\textbf{Student:} For a bare nucleus of charge $Ze$ I am told that photoionisation of shell $n$ and radiative recombination into it have the cross sections
\begin{equation}
\sigma_{\rm PI}=\frac{64\pi}{3\sqrt3}\,\alpha a_0^2\,\frac{n}{Z^2}\left(\frac{I_n}{\hbar\omega}\right)^3 g_{\rm bf},
\label{pi}
\end{equation}
\begin{equation}
\sigma_{\rm RR}=\frac{32\pi}{3\sqrt3}\,\alpha^3a_0^2\,\frac{E_0^2}{nE(E_0+n^2E)}\,g_{\rm bf}.
\label{rr}
\end{equation}
Why should I believe either?

\textbf{Lecturer:} First the conventions. $E$ is the electron's kinetic energy, $E_0=Z^2\,$Ry, $I_n=E_0/n^2$ and $\hbar\omega=E+I_n$. $\sigma_{\rm PI}$ is averaged over the $2n^2$ states of the shell, and $\sigma_{\rm RR}$ is summed over them. The Gaunt factor $g_{\rm bf}$ is the ratio of the quantum dipole cross section to Kramers' value, which has $g_{\rm bf}=1$. The constants in front are 7.91 × 10⁻¹⁸ cm$^2$ and 2.11 × 10⁻²² cm$^2$. I will derive $\sigma_{\rm RR}$ from classical orbits, then $\sigma_{\rm PI}$ from wave functions.

\textbf{Student:} Those are two different quantities.

\textbf{Lecturer:} Detailed balance joins them. In a box of volume $V$, count the electron states in an energy interval $dE$, each captured at the rate $v\sigma_{\rm RR}/V$. Count the photon states in the same interval, each absorbed at the rate $c\,\sigma_{\rm PI}/V$. Without stimulated emission the two totals are equal. Since $v\,dp=c\,dp_\gamma=dE$,
\begin{equation}
2g_{\rm ion}\,p^2\sigma_{\rm RR}=2g_{\rm bound}\left(\frac{\hbar\omega}{c}\right)^2\sigma_{\rm PI}.
\end{equation}

\textbf{Student:} Where do the two 2s come from?

\textbf{Lecturer:} Electron spin on the left, photon polarisation on the right. They cancel, and $p^2=2mE$ gives the Milne relation
\begin{equation}
\sigma_{\rm RR}=\frac{g_{\rm bound}}{g_{\rm ion}}\,\frac{(\hbar\omega)^2}{2mc^2E}\,\sigma_{\rm PI}.
\label{milne}
\end{equation}
Nuclear spin cancels, so $g_{\rm ion}=1$ and $g_{\rm bound}=2n^2$. With $mc^2=2\,{\rm Ry}/\alpha^2$, relation (\ref{milne}) turns (\ref{pi}) into (\ref{rr}), and back.

\medskip
\textbf{Route one: a classical electron radiates}

\textbf{Lecturer:} Write $\mu=Z\alpha\hbar c/m$, so the acceleration is $\mu/r^2$. Near the nucleus take the orbit as a parabola of semi-latus rectum $p$, which from here on is a length:
\begin{equation}
x=\frac p2(1-\tau^2),\quad y=p\tau,\quad t=\frac12\sqrt{\frac{p^3}{\mu}}\left(\tau+\frac{\tau^3}{3}\right).
\end{equation}
The Fourier transform of the velocity is $\int e^{i\omega t}d\mathbf r$, and the cubic phase makes it an Airy function. With $\xi=p\,(\omega^2/4\mu)^{1/3}$,
\begin{equation}
|\mathbf v_\omega|^2=4\pi^2p^2\left[\frac{{\rm Ai}^2(\xi)}{\xi}+\frac{{\rm Ai}'^2(\xi)}{\xi^2}\right].
\end{equation}

\textbf{Student:} That is one orbit. A beam contains all impact parameters.

\textbf{Lecturer:} Angular momentum gives $b^2v^2=\mu p$, so $2\pi b\,db=\pi\mu\,dp/v^2$. The remaining integrand is a total derivative, because ${\rm Ai}''=\xi{\rm Ai}$:
\begin{equation}
\int_0^\infty(\xi{\rm Ai}^2+{\rm Ai}'^2)\,d\xi=-{\rm Ai}(0){\rm Ai}'(0)=\frac{1}{2\pi\sqrt3}.
\end{equation}
Since $|\mathbf a_\omega|^2=\omega^2|\mathbf v_\omega|^2$,
\begin{equation}
\int 2\pi b\,db\,|\mathbf a_\omega|^2=\frac{8\pi^2\mu^2}{\sqrt3\,v^2}.
\end{equation}
Larmor's formula and Parseval's theorem multiply this by $2\alpha\hbar/(3\pi c^2)$. The energy radiated per unit $\omega$, integrated over impact parameters, is
\begin{equation}
W=\frac{16\pi\alpha\hbar\mu^2}{3\sqrt3\,c^2v^2}=\frac{16\pi}{3\sqrt3}\,\alpha^3a_0^2\,\frac{\hbar E_0}{E},
\end{equation}
where the last form uses $\hbar^2/m=2a_0^2\,$Ry.

\textbf{Student:} There is no $n$ in that. A classical electron has never heard of shells.

\textbf{Lecturer:} So quantisation enters here. A photon with $\hbar\omega>E$ leaves the electron bound at $E-\hbar\omega$. Shell $n$ receives the frequency band that belongs to one unit of $n$, of width $2E_0/(\hbar n^3)$. Dividing the energy by $\hbar\omega$ counts photons:
\begin{equation}
\sigma_{\rm RR}=\frac{W}{\hbar\omega}\,\frac{2E_0}{\hbar n^3}=\frac{32\pi}{3\sqrt3}\,\alpha^3a_0^2\,\frac{E_0^2}{nE(E_0+n^2E)}.
\end{equation}
This is (\ref{rr}) with $g_{\rm bf}=1$, and (\ref{milne}) read backwards gives (\ref{pi}).

\medskip
\textbf{Route two: wave functions and a telescoping sum}

\textbf{Student:} Now without orbits, please. But a shell has many values of $l$, each with its own matrix elements.

\textbf{Lecturer:} Their sum collapses. Use units $\hbar=m=Ze^2/4\pi\epsilon_0=1$, so lengths are in $a_0/Z$ and energies in $2E_0$. Let $u_l$ be the free radial functions, normalised per unit energy, at energy $\varepsilon$. Let $v_l$ be the bound ones of shell $n$, normalised to one. All are positive near the origin. The photon energy is $w=\varepsilon+1/2n^2$. Brackets mean $\int_0^\infty dr$. Define
\begin{equation}
B_l=\langle u_l|r^{-2}|v_{l-1}\rangle,\quad C_l=\langle u_{l-1}|r^{-2}|v_l\rangle,\quad J_l=\langle u_l|r^{-1}|v_l\rangle.
\end{equation}
The golden rule, with dipole elements expressed through the acceleration $r^{-2}$ and with the sum over magnetic quantum numbers giving the weight $l$, reads
\begin{equation}
\sigma_{\rm PI}=\frac{4\pi^2\alpha}{3n^2w^3}\,\frac{a_0^2}{Z^2}\,S,\qquad S=\sum_{l=1}^{n}l\,(B_l^2+C_l^2).
\label{golden}
\end{equation}

\textbf{Student:} And the collapse?

\textbf{Lecturer:} Use the Coulomb ladder relations
\begin{equation}
\left(\partial_r+\frac lr-\frac1l\right)u_l=c_lu_{l-1},\quad
\left(-\partial_r+\frac lr-\frac1l\right)u_{l-1}=c_lu_l,
\end{equation}
with $c_l^2=2\varepsilon+1/l^2$. The $v_l$ obey the same relations with $d_l^2=1/l^2-1/n^2$, so $v_n=0$. Moving a ladder operator past $1/r$ gives
\begin{equation}
B_l=c_lJ_{l-1}-d_lJ_l,\qquad C_l=d_lJ_{l-1}-c_lJ_l.
\end{equation}
Put $X_l=l(c_lB_l+d_lC_l)$ and $Y_l=l(d_lB_l+c_lC_l)$. Then
\begin{equation}
l\,(B_l^2+C_l^2)=J_{l-1}X_l-J_lY_l .
\end{equation}

\textbf{Student:} That telescopes if $Y_l=X_{l+1}$. Does it?

\textbf{Lecturer:} Yes. The radial Hamiltonians for $l$ and $l-1$ differ by $l/r^2$, so
\begin{equation}
w\langle u_l|v_{l-1}\rangle=lB_l,\qquad w\langle u_{l-1}|v_l\rangle=-lC_l.
\end{equation}
Adding the two ladder relations that act on $v_l$ gives
\begin{equation}
\left(\frac{2l+1}{r}-\frac1l-\frac1{l+1}\right)v_l=d_lv_{l-1}+d_{l+1}v_{l+1}.
\end{equation}
Project this on $u_l$, and its twin for $u_l$ on $v_l$. Orthogonality removes the constants, and both left sides equal $(2l+1)J_l$. Equating the right sides gives $Y_l=X_{l+1}$. The upper end vanishes because $J_n=0$, so $S=J_0X_1$. The ladder step from $l=0$ gives $X_1=2wD$ with $D=\langle u_0|\partial_rv_0\rangle$. Hence
\begin{equation}
S=2w\,J_0D,\qquad g_{\rm bf}=\pi\sqrt3\,n^3w\,J_0D,
\label{g}
\end{equation}
the second by dividing (\ref{golden}) by Kramers' value.

\textbf{Student:} So $g_{\rm bf}$ is two s-wave integrals. Why would it be one?

\textbf{Lecturer:} Take $w\ll1$ and use WKB functions. Both start with the same phase at the nucleus. Energy normalisation gives the amplitude $\sqrt{2/\pi k}$, and $v_0$ carries an extra $n^{-3/2}$ from the level spacing $n^{-3}$. Drop the rapidly oscillating sum of phases. The phase difference is $wt$, where $t$ is the time of radial motion outwards at zero energy, $r^3=\frac92t^2$. Then
\begin{equation}
J_0=\frac{1}{\pi n^{3/2}}\int_0^\infty\frac{\cos wt}{r}\,dt
=\frac{(2/9)^{1/3}}{\pi n^{3/2}}\,\frac{\Gamma(\frac13)\cos\frac\pi6}{w^{1/3}},
\end{equation}
\begin{equation}
D=\frac{1}{\pi n^{3/2}}\int_0^\infty\dot r\,\sin wt\,dt
=\frac{2(9/2)^{1/3}}{3\pi n^{3/2}}\,\frac{\Gamma(\frac23)\sin\frac\pi3}{w^{2/3}}.
\end{equation}
Because $\Gamma(\frac13)\Gamma(\frac23)=2\pi/\sqrt3$, the product is $J_0D=1/(\pi\sqrt3\,n^3w)$. So $g_{\rm bf}\to1$, which is Kramers' (\ref{pi}), and (\ref{milne}) gives (\ref{rr}).

\textbf{Student:} And if $w$ is not small?

\textbf{Lecturer:} Then evaluate (\ref{g}) without WKB. At threshold $u_0=\sqrt{2r}\,J_1(\sqrt{8r})$, with $J_1$ here the Bessel function. The result is $g_{\rm bf}=$ 0.797 for $n=1$, 0.876 for $n=2$ and 0.936 for $n=5$.

\medskip
\textbf{What each route assumes}

\textbf{Student:} Isn't the second route the first in disguise? Both end with one over $\pi\sqrt3$.

\textbf{Lecturer:} They share a limit, not a method. Both take a fixed point nucleus, a nonrelativistic electron, dipole radiation and an isolated pair. Both use (\ref{milne}), in opposite directions.

Route one also assumes Larmor's formula, a parabolic orbit undisturbed by the photon it emits, and a radiation spectrum that runs smoothly through $\hbar\omega=E$ and can be cut into bands. The radiating orbits have $p\sim w^{-2/3}$ and angular momentum $\sim w^{-1/3}$ in the units of route two. For $w\ll1$ the angular momentum is large and the potential energy, $\sim w^{2/3}$, exceeds both the initial and the final energy.

Route two assumes the golden rule. Up to (\ref{g}) it needs no large $n$. WKB and zero-energy motion enter afterwards, under $w\ll1$, which means $n\gg1$ and $E\ll E_0$.

\textbf{Student:} Give me a case.

\textbf{Lecturer:} Take protons, $Z=1$, in a model hydrogen plasma above a wafer, with an assumed electron energy of 0.5 eV. For capture into $n=5$, $w=\hbar\omega/2E_0$ is 0.0384, and (\ref{rr}) with $g_{\rm bf}=1$ gives $\sigma_{\rm RR}=$ 5.97 × 10⁻²² cm$^2$.

Setting $g_{\rm bf}=1$ in (\ref{rr}) gives the plotted $\sigma_{\rm RR}$ against the electron energy $E$ for capture into $n=2$, 5 and 10, with $Z=1$ held fixed. Each curve falls as $1/E$ while $E\ll I_n$ and steepens towards $1/E^2$ above $I_n$, which for $n=5$ is the marked energy of 0.544 eV. The higher shells steepen first, so the curves spread apart as $E$ grows.

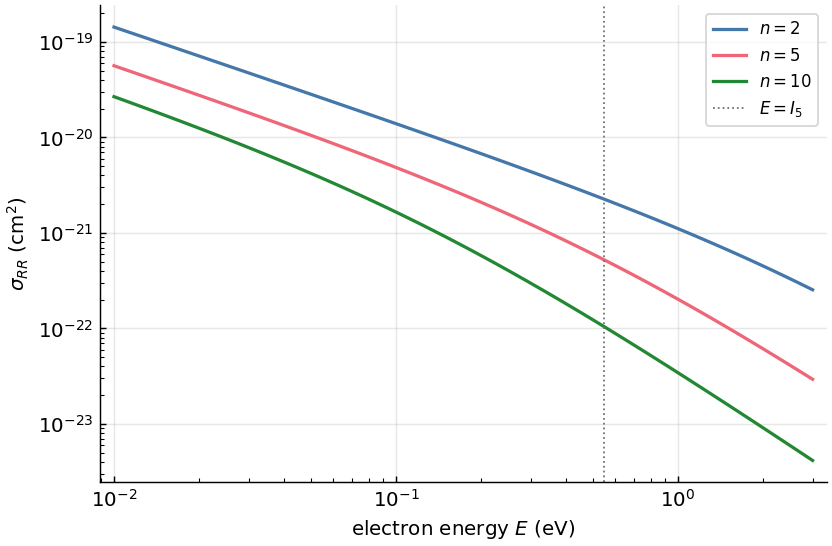

